The surface term of a Coulomb lattice sum: a polar (111) slab

General statement

We use Gaussian units. A crystal consists of N identical rigid cells of volume V at lattice vectors R. Each cell holds charges qⱼ at positions rⱼ, with Σ qⱼ = 0 and dipole M = Σ qⱼrⱼ. Distant cells interact as dipoles, with an energy that falls as R⁻³, so for M ≠ 0 the sum over cells is conditionally convergent. Let E be the Coulomb energy per cell in the limit N → ∞ at fixed crystal shape.

Write 1/r = erfc(κr)/r + erf(κr)/r with any κ > 0. The first part gives an absolutely convergent sum. The second, with the self-interactions included, contributes per cell

½ ∫ [d³k/(2π)³] (4π/k²) exp(−k²/4κ²) |S(k)|² |D(k)|²/N,   (1)

where S(k) = Σ qⱼ exp(−ik·rⱼ) and D(k) = Σ exp(−ik·R), summed over the N cells. The function |D|²/N is periodic in the reciprocal lattice and integrates to (2π)³/V over each Brillouin zone. As N grows it concentrates at the reciprocal lattice vectors G. The peaks at G ≠ 0, together with the short-range sum and the removal of the self-interactions, define the Ewald energy:

E_Ewald = ½ Σ′ qⱼqₗ erfc(κr)/r − (κ/√π) Σ qⱼ² + (2π/V) Σ_{G≠0} |S(G)|² exp(−G²/4κ²)/G².   (2)

Here r = |rⱼ − rₗ + R|, and the primed sum runs over j, l and R, omitting j = l at R = 0. Equation (2) does not contain the shape.

The peak at k = 0 remains. For a neutral cell |S(k)|²/k² tends to (k·M)²/k², which is bounded but depends on the direction of k. This peak therefore adds 2π/V times the average of (k·M)²/k² over the peak.

For an ellipsoid with semi-axes bᵢ (i = x, y, z), D near k = 0 becomes proportional to the Fourier transform of the ellipsoid, a function of Σ bᵢ²kᵢ². The vector with components bᵢkᵢ is thus distributed isotropically. Mixed terms average to zero, and in vacuum

E = E_Ewald + (2π/V) Σ LᵢMᵢ²,   Lᵢ = ⟨(nᵢ/bᵢ)² / Σⱼ(nⱼ/bⱼ)²⟩,   (3)

with the average taken over unit vectors n. The depolarisation factors Lᵢ add up to 1, so each is 1/3 for a sphere. For an oblate spheroid with p = b_z/b_x < 1,

L_z = ∫₀¹ t² dt/[t² + p²(1 − t²)] = [1 − p arccos(p)/√(1 − p²)]/(1 − p²).   (4)

In the slab limit p → 0 we have L_z → 1 and L_x, L_y → 0, and the surface term is 2πM_z²/V.

Now surround a sphere of radius b by a continuum of dielectric constant ε′ that responds to the macroscopic polarisation M/V. Continuity of the potential and of the normal displacement gives the reaction field [2(ε′ − 1)/(2ε′ + 1)] NM/b³, with b³ = 3NV/4π. Adding −½M times this field to the vacuum term 2πM²/3V gives

E = E_Ewald + 2πM²/[(2ε′ + 1)V].   (5)

A sphere in a conductor (ε′ → ∞) has the Ewald energy.

The two-sheet model

A neutral cell with a dipole needs at least two charges. Take a right prism of base area A and height c, so that V = Ac. Spread a charge +q uniformly over the plane z = 0 and a charge −q over z = s. With x = s/c, where 0 < x < 1, the dipole is M_z = −qcx. Extend the cells laterally to infinity, so that the charges form sheets of density ±σ with σ = q/A, and stack N such pairs in vacuum.

By Gauss's law the field is 4πσ along +z inside each pair, and zero between pairs and outside the stack. The potential falls by Δφ = 4πσs across each pair. The energy density is the squared field divided by 8π, so for every N the energy per cell is

E_slab = (4πσ)²As/8π = (2πq²c/A) x.   (6)

The Ewald energy follows independently from (2), with the sums over charges read as integrals. Sheets have no point self-energy to remove, and κ → ∞ leaves the reciprocal sum. S(G) vanishes unless G lies along z. At G = 2πm/c, with integer m, one has |S|² = 4q² sin²(πmx). Hence

E_Ewald = (4q²c/πA) Σ_{m≥1} sin²(πmx)/m² = (2πq²c/A) x(1 − x),   (7)

where we used the Fourier series x(1 − x) = (2/π²) Σ_{m≥1} sin²(πmx)/m², valid for 0 ≤ x ≤ 1. Subtraction gives

E_slab − E_Ewald = (2πq²c/A) x² = 2πM_z²/V.   (8)

This is the slab limit of (3), obtained here with the lateral size sent to infinity first.

The model also identifies the term. Averaged over a period, the field is 4πσx = −4πM_z/V, and this mean field stores the energy 2πM_z²/V per cell. The remainder of the field has zero mean, so the cross term vanishes and the remainder stores the energy (7).

Charges on the two faces can cancel the mean field. Move a charge ηq per area A from the first, positive sheet to the last, negative one. The field becomes 4πσ(1 − η) in the N pairs and −4πση in the N − 1 gaps. The energy per cell is then

(2πq²c/A)[x(1 − η)² + (1 − 1/N)(1 − x)η²] → (2πq²c/A)[x(1 − x) + (η − x)²]   (9)

as N → ∞. Its minimum lies at η = x and equals E_Ewald.

Numbers for a model of MgO(111)

Along [111], rock salt consists of equally spaced triangular planes of cations and anions in alternation. With the nearest-neighbour distance r₀ = a/2, where a is the cubic lattice constant,

A = √3 r₀²,   c = 2r₀/√3,   V = 2r₀³,   x = 1/2.

For the sheets this gives E_slab = (2π/3)q²/r₀. The Ewald energy and the surface term are each (π/3)q²/r₀, and the minimum of (9) is reached by removing half the charge of each outer plane.

We assume rigid charges ±q with q = 2e, and we assume a = 0.42 nm; the results belong to this model. Then q²/r₀ = 27.4 eV and Δφ = 57.4 V per pair of planes. The table applies (3) to (5) to the same two-sheet cell assembled into different shapes. For the dielectric surroundings we take the compiled room-temperature static constant of MgO, ε′ = 9.8 (listed by Hong, 2013).

The energy per cell $E$ of an oblate spheroid in vacuum, from (3) and (4), is plotted against the aspect ratio p for this two-sheet cell, with the dipole along the short axis. It falls from the slab value of 57.4 eV as p → 0 to 38.3 eV for the sphere. The height of the curve above the shape-independent Ewald energy of 28.7 eV is the surface term, which for the sphere is still 1/3 of its slab value.

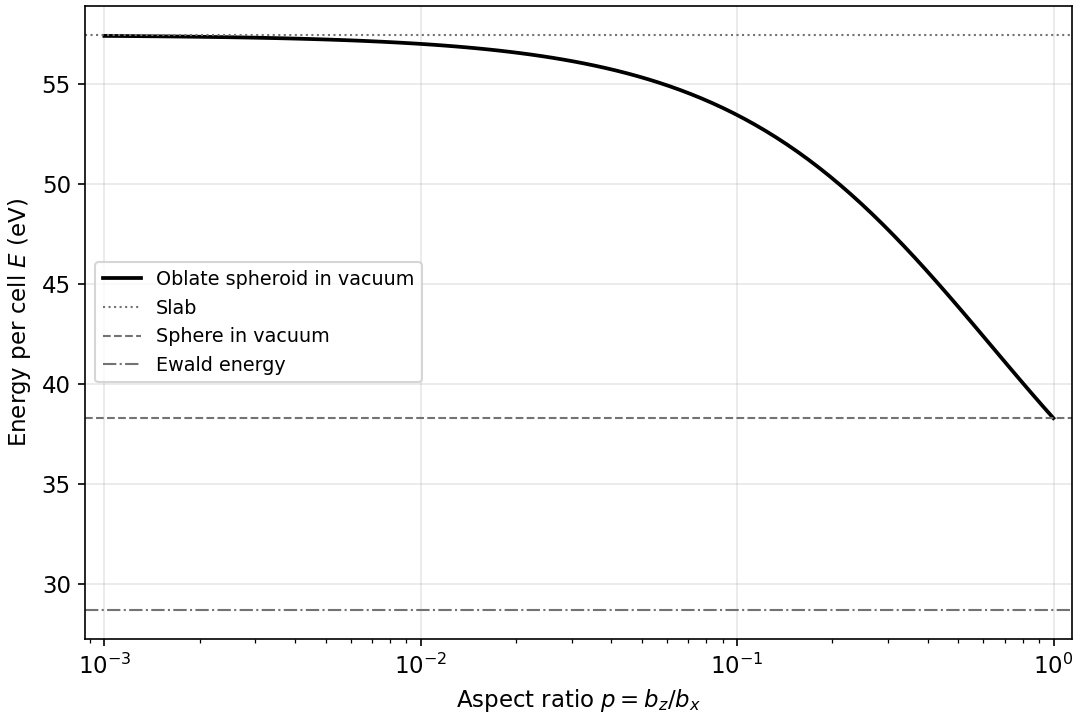

Shape and surroundings | L_z | Surface term (eV) | E (eV)
Slab, vacuum | 1 | 28.7 | 57.4
Spheroid with p = 0.1, vacuum | 0.861 | 24.7 | 53.4
Sphere, vacuum | 1/3 | 9.57 | 38.3
Sphere, ε′ = 9.8 | 1/3 | 1.39 | 30.1
Sphere, conductor | 1/3 | 0 | 28.7

Point ions in place of sheets

Let the cell now be a nearest-neighbour pair of point ions. Its normal dipole still has magnitude qc/2, so (3) predicts the same slab term. To check this we sum plane by plane. Up to a constant, a plane of charges q produces, at height z and lateral displacement ρ from one of its ions, the potential

−2πσ|z| + (2πq/A) Σ_{g≠0} exp(−g|z|) cos(g·ρ)/g,

where g runs over the two-dimensional reciprocal lattice. The first term reproduces (6). The terms with g ≠ 0 add an energy U within the planes and an energy W between them.

Each of the two planes of a cell contributes U/2. Splitting 1/r as before, now in two dimensions, gives

U = q²[Σ_{ρ≠0} erfc(κρ)/ρ + (2π/A) Σ_{g≠0} erfc(g/2κ)/g − 2κ/√π − 2√π/(κA)],   (10)

with ρ running over the triangular lattice. The last two terms remove the self-interaction and the g = 0 component of the short-range sum.

Successive planes are c/2 apart, alternate in sign, and are shifted laterally by the vector τ from a site to the centre of an adjacent triangle. For N → ∞,

W = (4πq²/A) Σ_{g≠0} (1/g) Σ_{n≥1} (−1)ⁿ exp(−ngc/2) cos(n g·τ).   (11)

For the Ewald sum (2), S(G) = 2q at G = (π/r₀)(h, k, l) with h, k, l all odd in cubic axes, and S vanishes at the other reciprocal lattice vectors. Evaluating (2), (10) and (11), with κ = 2/r₀, gives the following energies per ion pair.

Quantity | Value in units of q²/r₀
Sheet energy (6) | 2.094395
U | -2.979340
W | 0.184578
Slab energy, the sum of these three | -0.700367
Ewald energy (2) | -1.747565
Slab energy minus Ewald energy | 1.047198

The difference agrees with 2πM_z²/V = (π/3)q²/r₀. Replacing the sheets by point ions shifts both energies by the same amount, to −19.2 eV for the slab and −47.9 eV for the Ewald sum, and leaves the surface term at the two-sheet value of 28.7 eV.